Dear colleague,

Linear interpolation between mesh points puts chords in place of a curved band. The five problems below turn this into a shift of the Fermi level and of the band energy, and end with a hole pocket modelled on p-type diamond.

Throughout, $\varepsilon(\mathbf k)$ is an electron energy, $\mathbf v=\nabla_{\mathbf k}\varepsilon$, and $H_{ab}=\partial^2\varepsilon/\partial k_a\partial k_b$. The temperature is zero, each state holds two spins, and $h$ is the mesh step. A bias is the interpolated value minus the band value.

\section*{Problem 1: the bias at a point}

A tetrahedron has vertices $\mathbf k_i$, $i=1,\dots,4$, and edges $\mathbf d_{ij}=\mathbf k_i-\mathbf k_j$. A point inside is $\mathbf k=\sum_i\lambda_i\mathbf k_i$ with $\sum_i\lambda_i=1$. Find the bias $\delta(\mathbf k)$ of $\sum_i\lambda_i\varepsilon(\mathbf k_i)$ for a quadratic band.

\textbf{Solution.} Put $\mathbf r_i=\mathbf k_i-\mathbf k$, so that $\sum_i\lambda_i\mathbf r_i=0$. The expansion of $\varepsilon(\mathbf k_i)$ about $\mathbf k$ ends at second order. Its linear terms cancel in the weighted sum, which leaves
\begin{equation}
\delta=\tfrac12\sum_i\lambda_i\,\mathbf r_i\cdot H\cdot\mathbf r_i .
\end{equation}
Since $\mathbf d_{ij}=\mathbf r_i-\mathbf r_j$,
\begin{equation}
\sum_{i<j}\lambda_i\lambda_j\,\mathbf d_{ij}\cdot H\cdot\mathbf d_{ij}
=\sum_i\lambda_i\,\mathbf r_i\cdot H\cdot\mathbf r_i
-\Big(\sum_i\lambda_i\mathbf r_i\Big)\cdot H\cdot\Big(\sum_j\lambda_j\mathbf r_j\Big),
\end{equation}
and the last term is zero. Hence
\begin{equation}
\delta(\mathbf k)=\tfrac12\sum_{i<j}\lambda_i\lambda_j\,\mathbf d_{ij}\cdot H\cdot\mathbf d_{ij}.
\end{equation}
For a smooth band that is not quadratic, the third-order Taylor remainder adds $O(h^3)$.

\section*{Problem 2: the mean bias}

Average $\delta$ over the tetrahedron. Then take $H=\kappa\,\mathbf 1$ and a cube of side $h$ cut into six tetrahedra that share one body diagonal.

\textbf{Solution.} The coordinates $\lambda_1,\lambda_2,\lambda_3$ are uniformly distributed over a simplex of volume $1/6$. Therefore
\begin{equation}
\langle\lambda_1\lambda_2\rangle
=6\int_0^1\! d\lambda_1\int_0^{1-\lambda_1}\! d\lambda_2\;
\lambda_1\lambda_2(1-\lambda_1-\lambda_2)
=\int_0^1\lambda_1(1-\lambda_1)^3\,d\lambda_1=\frac1{20},
\end{equation}
and by symmetry every pair $i\neq j$ has this mean. So
\begin{equation}
\langle\delta\rangle=\frac1{40}\sum_{i<j}\mathbf d_{ij}\cdot H\cdot\mathbf d_{ij}.
\end{equation}
Each of the six tetrahedra has three cube edges, two face diagonals and the body diagonal. Their squared lengths add up to $3h^2+2\cdot2h^2+3h^2=10h^2$, which gives
\begin{equation}
b\equiv\langle\delta\rangle=\frac{\kappa h^2}{4}.
\end{equation}
The sign of the bias is the sign of the curvature.

\section*{Problem 3: filled and partly filled bands}

The same division into tetrahedra is repeated over a mesh that fits the reciprocal lattice. The band is smooth, and $\mathbf v\neq0$ on its Fermi surface. Find the error of the band energy per volume, $\Delta u$, to order $h^2$ at fixed electron number.

\textbf{Solution.} The interpolation moves the Fermi surface by $O(h^2)$. The states that change occupation lie within $O(h^2)$ of the Fermi level, so at fixed number they alter the energy by $O(h^4)$. What remains is the integral of $\delta$ over the occupied region. Cells cut by the Fermi surface fill a volume $O(h)$ and carry a bias $O(h^2)$, so replacing $\delta$ by its cell mean costs $O(h^3)$:
\begin{equation}
\Delta u=\frac{2}{(2\pi)^3}\,\frac1{40}\,
\Big\langle\sum_{i<j}\mathbf d_{ij}\cdot A\cdot\mathbf d_{ij}\Big\rangle_{\rm tet}+O(h^3),
\qquad A=\int_{\rm occ}H\,d^3k .
\end{equation}
The bracket is the volume-weighted mean over the tetrahedra of one mesh cell. By the divergence theorem $A$ is a surface integral. Opposite zone faces cancel because $\mathbf v$ is periodic. On the Fermi surface the normal pointing out of the occupied region is $\mathbf v/|\mathbf v|$, so
\begin{equation}
A_{ab}=\oint_{\rm FS}\frac{v_av_b}{|\mathbf v|}\,dS .
\end{equation}
A filled band has no Fermi surface, and its error of order $h^2$ vanishes. For a metal $\mathbf d\cdot A\cdot\mathbf d\ge0$, so the term of order $h^2$ cannot lower the band energy, whether the pocket holds electrons or holes. With $N$ mesh points in a fixed zone volume, $h^2\propto N^{-2/3}$.

\section*{Problem 4: the Fermi level of a hole pocket}

Let $\varepsilon=E_v-\hbar^2k^2/2m$ with $m>0$, on the cubic mesh of Problem 2 with a mesh point at $\mathbf k=0$. The hole density $p$ is fixed, the pocket radius is $k_F=(3\pi^2p)^{1/3}$, and $q=k_F/h$. Find the shift $s$ of the Fermi level.

\textbf{Solution.} Let $x_a\in[0,1]$ be the fractional parts of $k_a/h$. At every cube corner $x_a^2=x_a$, so the interpolant of $\sum_ax_a^2$ is the linear function $\sum_ax_a$. Constant and linear terms are reproduced exactly. Hence in every cube
\begin{equation}
\delta=-\frac{\hbar^2h^2}{2m}\sum_{a=1}^3x_a(1-x_a).
\end{equation}
Along a ray, the pocket boundary moves outward by $(\delta-s)/|\mathbf v|$ to leading order. The displacement is $O(h^2)$ and the slope of $\delta$ is $O(h)$, so taking $\delta$ at the original boundary costs $O(h^3)$ in energy. A fixed pocket volume then makes $s$ the mean of $\delta$ over the sphere, up to $O(h^3)$.

Each Cartesian coordinate of a point spread uniformly over a sphere is itself uniform on $[-k_F,k_F]$. With $n=\lfloor q\rfloor$ and $r=q-n$, the mean is
\begin{equation}
\bar\delta=-\frac{3\hbar^2h^2}{2mq}\Big(\frac n6+\frac{r^2}2-\frac{r^3}3\Big)
=-\frac{\hbar^2h^2}{4m}\Big[1-\frac{r(1-r)(1-2r)}{q}\Big].
\end{equation}
The correction in the bracket is $O(h)$, so
\begin{equation}
s=-\frac{\hbar^2h^2}{4m}+O(h^3).
\end{equation}
This is the mean bias $b$ with $\kappa=-\hbar^2/m$. The Fermi level moves down, whereas for an electron pocket of opposite curvature it moves up.

The energy moves the other way. Here $A=(\hbar^2/m)(4\pi k_F^3/3)\,\mathbf 1$, and Problem 3 gives
\begin{equation}
\Delta u=+p\,\frac{\hbar^2h^2}{4m}+O(h^3).
\end{equation}
Holes are missing electrons: lowering the energies of the empty states raises what remains of the filled-band sum.

\section*{Problem 5: numbers for a diamond-like pocket}

Model the hole pocket of p-type diamond by the single isotropic band of Problem 4. The hole density is 10²¹ cm$^{-3}$. The effective mass, 0.8 electron masses, and the mesh step, 0.5 nm$^{-1}$, are assumed. Evaluate the shifts, and check them against a complete count of the interpolated states.

\textbf{Solution.} Measure hole energies downward from $E_v$ in units of $\hbar^2h^2/2m$, and put $\mathbf t=\mathbf k/h$. The interpolated hole energy is $f(t_1)+f(t_2)+f(t_3)$, where $f$ is linear between integers and $f(n)=n^2$. Between $n^2$ and $(n+1)^2$, one coordinate with both its signs contributes a density of states $2/(2n+1)$. This staircase is
\begin{equation}
\sum_{n=-\infty}^{\infty}c_n\,\theta(e-n^2),\qquad c_n=\frac{2}{1-4n^2}.
\end{equation}
Convolving three staircases and integrating up to energy $w$ gives the pocket volume in units of $h^3$,
\begin{equation}
\mathcal V(w)=\frac16\sum_{\mathbf n\in\mathbb Z^3}c_{n_1}c_{n_2}c_{n_3}\,
\big[\max(w-|\mathbf n|^2,0)\big]^3 .
\end{equation}
The interpolated Fermi energy $w_*$ solves $\mathcal V(w_*)=4\pi q^3/3$, while the true one is $q^2$. Integration by parts gives the mean interpolated hole energy as
\begin{equation}
w_*-\frac{1}{\mathcal V(w_*)}\int_0^{w_*}\mathcal V(w)\,dw ,
\end{equation}
and the true mean is $3q^2/5$.

For the model, $k_F=$ 3.09 nm$^{-1}$ and $q=$ 6.19. The true Fermi level lies 456 meV below $E_v$. The results are:

\begin{center}
\begin{tabular}{lr}
Quantity & Value (meV)\\ \hline
Fermi-level shift, $-\hbar^2h^2/4m$ & −5.95\\
Fermi-level shift, sphere mean $\bar\delta$ & −5.86\\
Fermi-level shift, complete count & −5.86\\
Hole-energy error per hole, $+\hbar^2h^2/4m$ & 5.95\\
Hole-energy error per hole, complete count & 5.95
\end{tabular}
\end{center}

The hole-energy error per hole is also the rise of the electron band energy per hole, since the filled band contributes nothing at order $h^2$.

Relative to the depth of the Fermi level, the leading shift is
\begin{equation}
\frac{\hbar^2h^2/4m}{\hbar^2k_F^2/2m}=\frac{h^2}{2k_F^2},
\end{equation}
here 1.31 per cent. The assumed mass cancels from this ratio, and the assumed mesh step does not. Halving $h$ multiplies the number of mesh points by eight and divides the leading shift by four, which is the $N^{-2/3}$ law. At fixed $h$, a smaller hole density makes the relative shift larger, in proportion to $p^{-2/3}$ as long as $h\ll k_F$.

How well does the leading shift $-\hbar^2h^2/4m$ hold on meshes coarser than the one assumed here? The plot shows the Fermi-level shift from the complete count and from the sphere mean $\bar\delta$, each divided by the leading shift, against $h$ at a fixed hole density of 10²¹ cm$^{-3}$; the mass cancels. Both ratios swing about one with an amplitude that grows as the mesh coarsens, yet they stay within a tenth of it over the range shown.

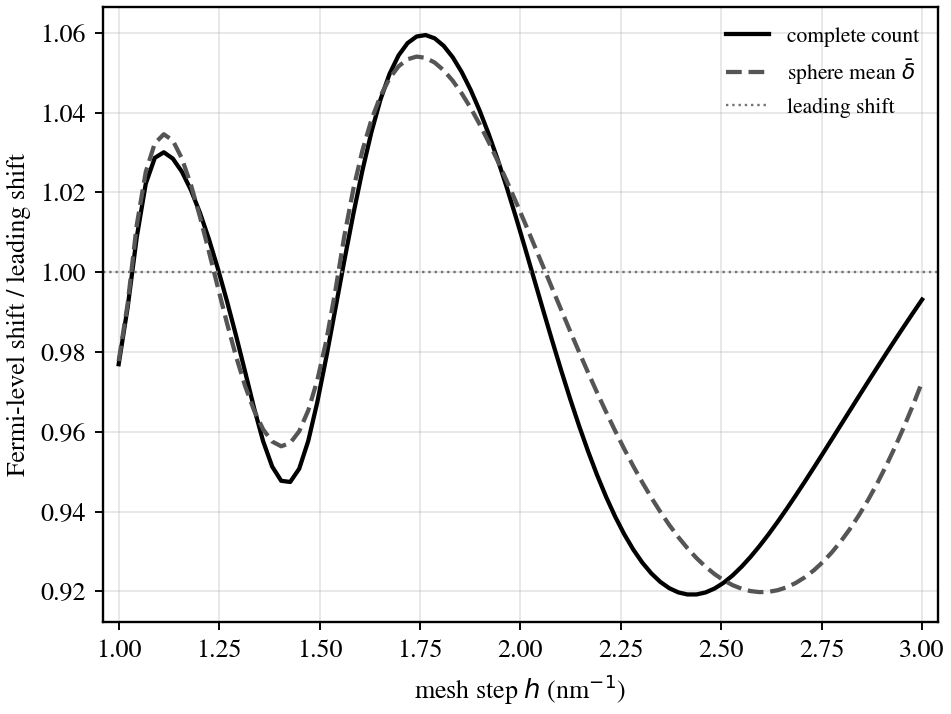

